Anisotropy field and voltage coefficient from the edges of the precessional switching window

1. The problem

A voltage pulse that lowers the perpendicular anisotropy of a tunnel junction's free layer sets the magnetization precessing about an in-plane field. The magnetization crosses the equator if the anisotropy that remains during the pulse lies within a window. We derive this window and use its two edges to infer the zero-voltage anisotropy field and its change per volt, with uncertainties.

The data are made for the exercise and stand for a model CoFeB/MgO junction. Rectangular pulses of length 2 ns are applied at an in-plane field H, and the perpendicular magnetization is followed during each pulse. V₁ and V₂ are the lowest and highest amplitudes at which it changes sign.

Run A: μ₀H = 30 mT, V₁ = 0.92 V, V₂ = 1.69 V
Run B: μ₀H = 45 mT, V₁ = 0.79 V, V₂ = 1.98 V

Each voltage has a standard uncertainty of 0.01 V and each field one of 1 %. All these errors are independent.

2. The model

The free layer is a macrospin: a single unit vector m with saturation magnetization M_s. The film normal is z and the field H points along +x. In SI units the energy density is

e = −μ₀M_s (H_k m_z²/2 + H m_x),

where the effective anisotropy field H_k includes the demagnetizing field. Damping, thermal noise and current-induced torques are set to zero. The motion obeys

dm/dt = −γμ₀ m × H_eff, with H_eff = (H, 0, H_k m_z).

Here γ = gμ_B/ħ is positive, with an assumed g = 2.

Before the pulse H_k = H_k0 > H. Define h = H/H_k0 and s = √(1 − h²). Minimizing e gives two states, m = (h, 0, ±s), and we start in the upper one.

During the pulse H_k takes the residual value H_p. We take the anisotropy energy per area, μ₀M_s H_k t_F/2, to fall by ξV/t_ox. Here t_F is the free-layer thickness, t_ox the barrier thickness, V the voltage across the barrier and ξ > 0 the voltage coefficient. Then

H_p = H_k0 − κV, with μ₀κ = 2ξ/(M_s t_F t_ox). (1)

The unknowns are H_k0 and κ.

3. The window

Write p = H_p/(2H) and ω = γμ₀H. During the pulse the equation of motion reads

dm_x/dt = −2pω m_y m_z,
dm_y/dt = −ω m_z (1 − 2p m_x),
dm_z/dt = ω m_y. (2)

These equations conserve p m_z² + m_x, which is proportional to the energy. Its starting value is ps² + h, so a trajectory that reaches the equator m_z = 0 does so at

m_x = h + p(1 − h²).

A unit vector needs |m_x| ≤ 1. The points m_x = ±1 are fixed points of (2) and cannot be reached in finite time. A crossing therefore requires −1 < h + p(1 − h²) < 1, that is

−2H/(1 − h) < H_p < 2H/(1 + h). (3)

The condition is also sufficient. Substitution shows that (2) is solved by

m_x = h + ps² sin²φ, m_y = −sD sin φ, m_z = s cos φ,

with D = √(1 − 2ph − p²s² sin²φ), dφ/dt = ωD and φ = 0 at the start. The smallest value of D² is

1 − 2ph − p²s² = [1 − p(1 + h)] [1 + p(1 − h)],

which is positive inside (3). The angle φ thus keeps growing and reaches the equator, φ = π/2, after the time

τ = K(b)/[ω√(1 − 2ph)], with b = p²s²/(1 − 2ph). (4)

K(b) is the complete elliptic integral, the integral of 1/√(1 − b sin²φ) over φ from 0 to π/2. At time 2τ the angle is π and m = (h, 0, −s). A pulse that ends then leaves the layer at rest in the opposite state.

4. Inverting the edges

Let V_c = H_k0/κ be the voltage at which the anisotropy vanishes, so that H_p = H_k0(1 − V/V_c). The upper limit of (3) gives the lower voltage edge, and the lower limit gives the upper edge. With H = hH_k0,

V₁ = V_c (1 − h)/(1 + h), V₂ = V_c (1 + h)/(1 − h). (5)

The product of the edges is free of h, and their ratio is free of V_c. Hence

V_c = √(V₁V₂),
h = (√V₂ − √V₁)/(√V₂ + √V₁) = tanh[¼ ln(V₂/V₁)],
H_k0 = H/h, κ = H_k0/V_c. (6)

Run A gives h = 0.151 and run B gives h = 0.226. Each run determines both unknowns, so the second run provides a check on the first.

5. How the errors carry through

Let ε₁, ε₂ and ε_H be small relative errors in V₁, V₂ and H. The derivative of tanh is 1 − tanh², so to first order (6) gives

δh/h = G(ε₂ − ε₁), with G = (1 − h²)/(4h).

It follows that

δV_c/V_c = (ε₁ + ε₂)/2,
δH_k0/H_k0 = ε_H + G(ε₁ − ε₂),
δκ/κ = ε_H + (G − ½)ε₁ − (G + ½)ε₂. (7)

The gain G grows as h falls, so a narrow window amplifies voltage errors. It is 1.62 in run A and 1.05 in run B.

Let r₁, r₂ and r_H be the relative standard uncertainties of the data. Independent errors add in variance, so the relative uncertainties of the results obey

r(V_c)² = (r₁² + r₂²)/4,
r(H_k0)² = r_H² + G²(r₁² + r₂²),
r(κ)² = r_H² + (G − ½)²r₁² + (G + ½)²r₂².

The two runs give:

Quantity | Run A | Run B
V_c (V) | 1.247 ± 0.008 | 1.251 ± 0.009
μ₀H_k0 (mT) | 198.9 ± 4.5 | 199.3 ± 3.5
μ₀κ (mT/V) | 159.5 ± 3.2 | 159.4 ± 2.3

For each quantity the runs differ by less than the standard uncertainty of the difference. The data are thus consistent with the model's prediction that none of the three depends on H.

Within a run, the errors of H_k0 and κ are correlated. From (7), the covariance of their relative errors is

C = r_H² + G(G − ½)r₁² + G(G + ½)r₂².

In run A the correlation coefficient C/[r(H_k0) r(κ)] is 0.96. Their ratio V_c is therefore known to 0.62 %, although H_k0 is uncertain by 2.2 % and κ by 2.0 %.

6. Systematic errors

Voltage gain. If both readings are too high by the same fraction ε, the ratio V₂/V₁ and hence H_k0 are unchanged. By (7), κ comes out too low by the fraction ε.

Voltage offset. If both readings are too high by ΔV, then ε₁ = ΔV/V₁ and ε₂ = ΔV/V₂. Inserting (5) into (7) gives

δH_k0/H_k0 = ΔV/V_c, δκ/κ = −[2h²/(1 − h²)] ΔV/V_c.

Finite pulse length. At either edge b tends to 1 and τ diverges, so a finite pulse sees a narrowed window. To bound the shift, evaluate (4) with each run's inferred parameters at a tenth of the voltage uncertainty inside each edge. The longest of the four crossing times is 0.85 ns, shorter than the pulse. The pulse length thus moves each edge by less than a tenth of its uncertainty.

A symmetric window. Replacing (3) by |H_p| < 2H would give the slope 4H/(V₂ − V₁), which by (5) equals κ(1 − h²). Multiplying this by the midpoint (V₁ + V₂)/2 would give H_k0(1 + h²) for the anisotropy field. The result would be too high by 4.5 mT in run A and by 10.2 mT in run B, the latter more than twice that run's uncertainty.

7. The inferred parameters

Averaging the two runs with inverse-variance weights gives

μ₀H_k0 = 199 ± 3 mT, μ₀κ = 159 ± 2 mT/V.

The edges depend on ξ through κ, so finding ξ requires the product M_s t_F t_ox. With the assumed values M_s = 1000 kA/m, t_F = 0.9 nm and t_ox = 1.4 nm, equation (1) gives the model's coefficient ξ = 100.4 ± 1.2 fJ/(V m). This uncertainty is that of κ; a relative error in any of the three assumed values passes one to one into ξ.

The pulse amplitudes V₁ and V₂ at the edges of the window are plotted from (5) against the in-plane field, with μ₀H_k0 = 199 mT and μ₀κ = 159 mT/V held fixed, together with the readings of both runs. The magnetization crosses the equator between the two curves, and this one pair of parameters accounts for all four readings. The window closes on V_c = 1.25 V as H tends to zero and opens asymmetrically as H grows, reaching farther above V_c than below it.

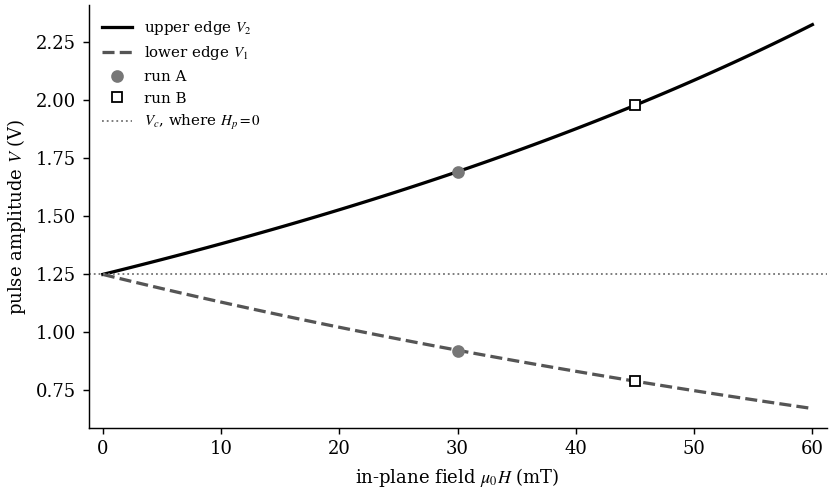

At μ₀H = 30 mT, the window (3) for the inferred junction is

-70.6 mT < μ₀H_p < 52.1 mT.

A pulse of amplitude V_c = 1.25 V lies inside it, with H_p = 0. There b = 0 and K = π/2, so the pulse reverses the layer if it lasts 2τ = π/ω = 0.595 ns.